\paragraph{On the symbols.} An oxide of thickness $x_{\mathrm{ox}}$ forms on a nitride mask of initial thickness $h$ and consumes a thickness $x_{\mathrm{nit}}$ of it. $V_{\mathrm{nit}}$ and $V_{\mathrm{ox}}$ are the volumes per formula unit of Si$_3$N$_4$ and SiO$_2$. The premises are a uniform stoichiometric film, complete conversion, a fixed lateral area $A$, and an oxide that keeps all the silicon.

\paragraph{On ``wet O$_2$''.} Two oxidants are present:
\begin{equation}
\begin{aligned}
\mathrm{Si_3N_4}+3\,\mathrm{O_2}&\to 3\,\mathrm{SiO_2}+2\,\mathrm{N_2},\\
\mathrm{Si_3N_4}+6\,\mathrm{H_2O}&\to 3\,\mathrm{SiO_2}+4\,\mathrm{NH_3}.
\end{aligned}
\end{equation}
Both give three SiO$_2$ per Si$_3$N$_4$, so their proportions do not affect the thickness ratio.

\paragraph{Wrong attempt.} One Si$_3$N$_4$ of volume $V_{\mathrm{nit}}$ becomes three SiO$_2$ of total volume $3V_{\mathrm{ox}}$. At fixed area, thicknesses scale as volumes. Hence
\begin{equation}
x_{\mathrm{nit}}=\frac{3V_{\mathrm{ox}}}{V_{\mathrm{nit}}}\,x_{\mathrm{ox}}
\qquad\text{(wrong)},
\end{equation}
and setting $x_{\mathrm{nit}}=h$ puts the end of the mask at $x_{\mathrm{ox}}=hV_{\mathrm{nit}}/(3V_{\mathrm{ox}})$, which is also wrong.

\paragraph{Symptom.} Count silicon atoms. The oxide holds $Ax_{\mathrm{ox}}/V_{\mathrm{ox}}$ of them, and the consumed nitride held $3Ax_{\mathrm{nit}}/V_{\mathrm{nit}}$. With the wrong $x_{\mathrm{nit}}$,
\begin{equation}
\frac{\text{Si consumed}}{\text{Si in oxide}}
=\left(\frac{3V_{\mathrm{ox}}}{V_{\mathrm{nit}}}\right)^{2}.
\end{equation}
This differs from 1 unless $3V_{\mathrm{ox}}=V_{\mathrm{nit}}$, so silicon is not conserved.

\paragraph{Faulty line.} The two sentences about volumes stand; the equation for $x_{\mathrm{nit}}$ does not. The factor $3V_{\mathrm{ox}}/V_{\mathrm{nit}}$ turns a nitride thickness into an oxide thickness. The attempt applied it to the oxide thickness, where its reciprocal belongs.

\paragraph{Mended derivation.} Equate the two silicon counts:
\begin{equation}
\frac{3A\,x_{\mathrm{nit}}}{V_{\mathrm{nit}}}=\frac{A\,x_{\mathrm{ox}}}{V_{\mathrm{ox}}}
\quad\Longrightarrow\quad
x_{\mathrm{nit}}=\frac{V_{\mathrm{nit}}}{3V_{\mathrm{ox}}}\,x_{\mathrm{ox}}.
\end{equation}
Nitride remains while $x_{\mathrm{nit}}<h$, that is, while
\begin{equation}
x_{\mathrm{ox}}<\frac{3hV_{\mathrm{ox}}}{V_{\mathrm{nit}}}.
\end{equation}

\paragraph{On ``low-density''.} A lower nitride density means a larger $V_{\mathrm{nit}}$, hence more thickness lost per unit of oxide. If the film densifies before it oxidizes, at fixed area and without losing silicon, $h$ and $V_{\mathrm{nit}}$ shrink by the same factor and the oxide limit is unchanged. Both must therefore describe the same state of the film.

\paragraph{Size of the error.} Take a model plasma-deposited mask, free of hydrogen, with $h=$ 50 nm, carrying 40 nm of oxide after wet O$_2$ at 950 $^\circ$C. Assumed densities are 2.5 g/cm$^3$ for the nitride and 2.2 g/cm$^3$ for the oxide. Atomic masses of 28.085 amu (Si), 14.007 amu (N) and 15.999 amu (O) then give $V_{\mathrm{nit}}=$ 0.0932 nm$^3$ and $V_{\mathrm{ox}}=$ 0.0454 nm$^3$.

\begin{center}
\begin{tabular}{lcc}
 & mended & wrong\\
Nitride loss (nm) & 27.4 & 58.4\\
Oxide limit (nm) & 73.0 & 34.2
\end{tabular}
\end{center}

The slip overstates the loss by a factor of 2.13, or 31.0 nm. It declares the mask consumed, whereas 22.6 nm of nitride remains in the model.

The oxide thickness $x_{\mathrm{ox}}$ is varied in the figure, which shows the nitride loss from the mended and the wrong formula at fixed densities of 2.5 g/cm$^3$ (nitride) and 2.2 g/cm$^3$ (oxide), with the initial thickness $h=$ 50 nm marked. The wrong line reaches $h$ already at 34.2 nm of oxide, the mended one only at 73.0 nm; between these two thicknesses the slip declares a surviving mask consumed.

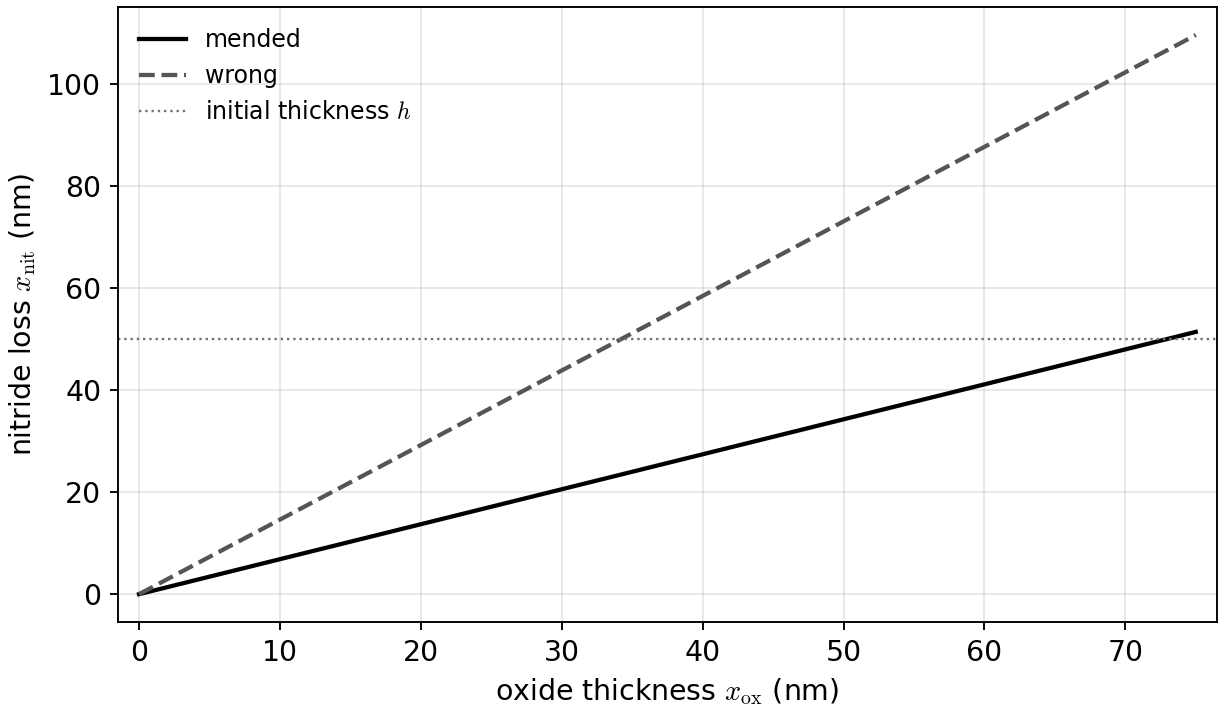

